Interaction parameter of an InAsSb model alloy from its miscibility gap

Coexisting compositions fix the interaction parameter of a regular solution, and with it the binodal, the spinodal and the critical temperature. The problem below runs from composition readings back to that parameter and carries the errors of the readings along.

Model and conventions

In InAs₁₋ₓSbₓ, x is the Sb fraction on the group-V sublattice, and all molar quantities refer to one mole of group-V sites. As and Sb mix at random on this sublattice, while In fills the other. The mixing enthalpy is Ωx(1−x), with Ω independent of x and of the temperature T. The phases are stress-free, and interface energy is left out. Relative to unmixed InAs and InSb, the molar Gibbs energy is

G(x) = RT[x ln x + (1−x) ln(1−x)] + Ωx(1−x).

Problem

Samples of the model alloy are annealed until two phases coexist in equilibrium. The Sb fraction is read as a in the As-rich phase and as b in the Sb-rich phase. The data are made for this exercise, with compositions rounded to three decimals and temperatures to whole kelvins.

Anneal | T (K) | a | b
1 | 440 | 0.139 | 0.886
2 | 480 | 0.202 | 0.826
3 | 520 | 0.272 | 0.746
4 | 550 | 0.374 | 0.657

The composition scale may have a constant offset δ, so that a reading equals the true x plus δ plus a random error. The random errors have zero mean and standard deviation σx = 0.004, rounding included. Each temperature reading has an independent error of standard deviation σT = 2 K, and all four share one further error τ of standard deviation στ = 2 K. Errors of different origin are independent and have zero mean.

(a) Infer δ, Ω and the critical temperature Tc, with their standard deviations.
(b) A homogeneous, stress-free layer of the same alloy gives a composition reading of 0.335, with the same offset and random error. Decide whether it is stable, metastable or unstable at a true temperature of 500 K.

Solution: the equations to be inverted

Differentiation gives

dG/dx = RT ln[x/(1−x)] + Ω(1−2x),
d²G/dx² = 2[RT/(2x(1−x)) − Ω].

The spinodal is the locus of zero curvature, Ωx(1−x) = RT/2. Since x(1−x) is at most 1/4, it exists for Ω > 0 and T ≤ Tc, where

RTc = Ω/2,

and its two branches meet at x = 1/2 when T = Tc.

Because G(x) = G(1−x), two minima at x and 1−x have the same height, and a horizontal line is their common tangent. The coexisting compositions therefore obey dG/dx = 0, or

ln[x/(1−x)] = Ω(2x−1)/(RT).

The root x = 1/2 holds at every temperature. Below Tc the curvature there is negative, so it is a maximum, and the binodal consists of the other two roots. Write them as x = (1−m)/2 and x = (1+m)/2, where m is the width of the gap. The binodal equation becomes 2 artanh m = Ωm/(RT), or

g(m) = Tc/T, with g(m) = artanh(m)/m = 1 + m²/3 + m⁴/5 + …

For 0 < m < 1 the function g rises steadily from 1 without bound. Each temperature below Tc thus has one width m, and each measured width gives one value of Tc.

Separating the offset from the interaction

The true compositions of a pair add up to 1. Their readings have the midpoint (a+b)/2 = 1/2 + δ and the difference b − a = m, apart from random errors. The midpoint carries the offset, and the difference is free of it.

The random errors ea and eb of a pair have equal variances, so the covariance of (ea+eb)/2 and eb−ea is (σx² − σx²)/2 = 0. The midpoint has variance σx²/2 and the difference has variance σm² = 2σx². Averaging the four midpoints gives

δ = 0.0127, with standard deviation σδ = σx/√8 = 0.0014.

Setting δ = 0 and using one branch would distort the result. In anneal 1, the reading a alone would give m/2 = 1/2 − a and Tc = 555.7 K, while b alone would give m/2 = b − 1/2 and Tc = 584.3 K.

Errors of the single estimates

Each anneal supplies the estimate θ = T g(m). Its first-order change is

dθ = g(m) dT + T g′(m) dm,
g′(m) = 1/[m(1−m²)] − artanh(m)/m².

The variance due to the independent errors is therefore

σθ² = g²σT² + 2(T g′)²σx².

Anneal | m | g | θ (K) | σθ (K)
1 | 0.747 | 1.293 | 569.1 | 4.1
2 | 0.624 | 1.172 | 562.7 | 3.1
3 | 0.474 | 1.087 | 565.2 | 2.5
4 | 0.283 | 1.028 | 565.4 | 2.2

The standard deviation falls from each row to the next. The limits of the formula explain why. On the binodal T = Tc/g, so the composition term in σθ is √2 Tc(g′/g)σx. As T approaches Tc, m tends to 0 and g′/g tends to (2/3)m, so this term vanishes and σθ tends to σT. Deep in the gap, m tends to 1 and g′/g grows without bound: a small error in a nearly pure phase then changes the inferred interaction strongly.

The second-order term of the expansion shifts the mean of θ by T g″(m)σm²/2. The shift is largest in anneal 1, where it is 0.048 K against a standard deviation of 4.1 K.

Combining the anneals

With weights w = 1/σθ², minimising the sum χ² = Σw(θ−Tc)² with respect to Tc gives

Tc = Σwθ/Σw = 565.2 K.

The weights contain the data too, but a change dw enters Tc multiplied by θ−Tc, which is itself of first order in the errors. To first order the weights may be held fixed, and the independent errors contribute the variance

(Σw)⁻² Σw²σθ² = 1/Σw,

a standard deviation of 1.4 K.

The shared error acts differently. It changes every θ by gτ and hence Tc by ḡτ, where ḡ = Σwg/Σw = 1.102. Since each g exceeds 1, the shared error is amplified, and repeating anneals at the same temperatures doesn't average it away. The total is

σ(Tc) = √(1/Σw + ḡ²στ²) = 2.6 K.

From Ω = 2RTc and σ(Ω) = 2Rσ(Tc),

Ω = 9.40 kJ/mol, with standard deviation 0.04 kJ/mol.

These values belong to the model and the invented data; they are not measured properties of InAsSb.

The scatter tests whether one constant Ω suffices. For independent errors, Σwθ² measured from the true Tc has expectation 4, and fitting the mean removes 1. The shared error adds στ²Σw(g−ḡ)², so that the expected value is

⟨χ²⟩ = 3 + στ²Σw(g−ḡ)² = 3.02.

The data give χ² = 1.53, which is below this expectation. The scatter therefore gives no reason to add a second interaction parameter.

Stability of the layer

With Ω = 2RTc the spinodal equation becomes x(1−x) = T/(4Tc). Its As-rich branch and the derivative of that branch are

xs = [1 − √(1−T/Tc)]/2,
dxs/dTc = −T/[4Tc²√(1−T/Tc)].

For the binodal, differentiating T g(m) = Tc at fixed T gives dm/dTc = 1/(T g′). The As-rich branch xb = (1−m)/2 then has the standard deviation [σ(Tc)/(T g′)]/2. At 500 K the results are

binodal: xb = 0.220, standard deviation 0.0044;
spinodal: xs = 0.330, standard deviation 0.0030.

Subtracting the offset from the layer reading gives x = 0.322. This lies between xb and xs. The curvature of G is positive there, so small composition waves raise the Gibbs energy, yet separation into the two binodal phases lowers it. The best estimate is that the layer is metastable. The uncorrected reading lies above xs and would have led to the opposite verdict, unstable.

The layer sits just outside the spinodal, in the metastable region between the two curves, while the readings of the four anneals follow the binodal closely. Binodal and spinodal are drawn as temperature against Sb fraction for the fitted Tc = 565.2 K, and they meet at x = 1/2. The offset δ = 0.0127 has been subtracted from all composition readings.

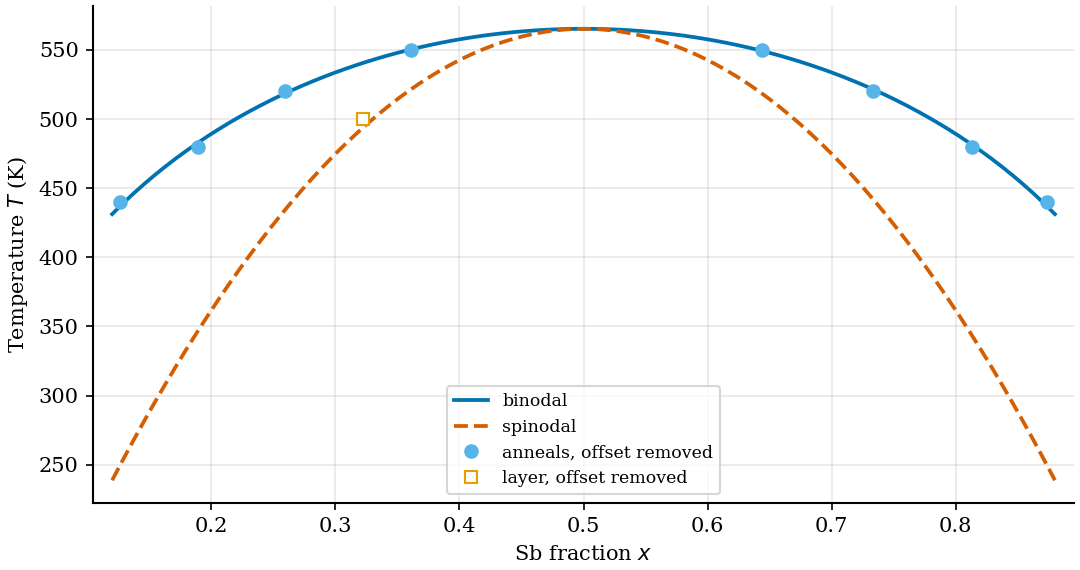

How firm the verdict is follows from the distance D = xs − x. Midpoints and differences are uncorrelated, and temperature errors don't enter δ, so the errors of δ and Tc are uncorrelated to first order. The random error of the layer reading is independent of both. Hence

σD² = σx² + σδ² + (dxs/dTc)²σ(Tc)².

Here D = 0.0079 and σD = 0.0052, so the layer lies 1.5 standard deviations from the spinodal. Averaging N independent readings of the layer replaces the first term by σx²/N. The other two terms remain, and they can be reduced only by better values of δ and Tc.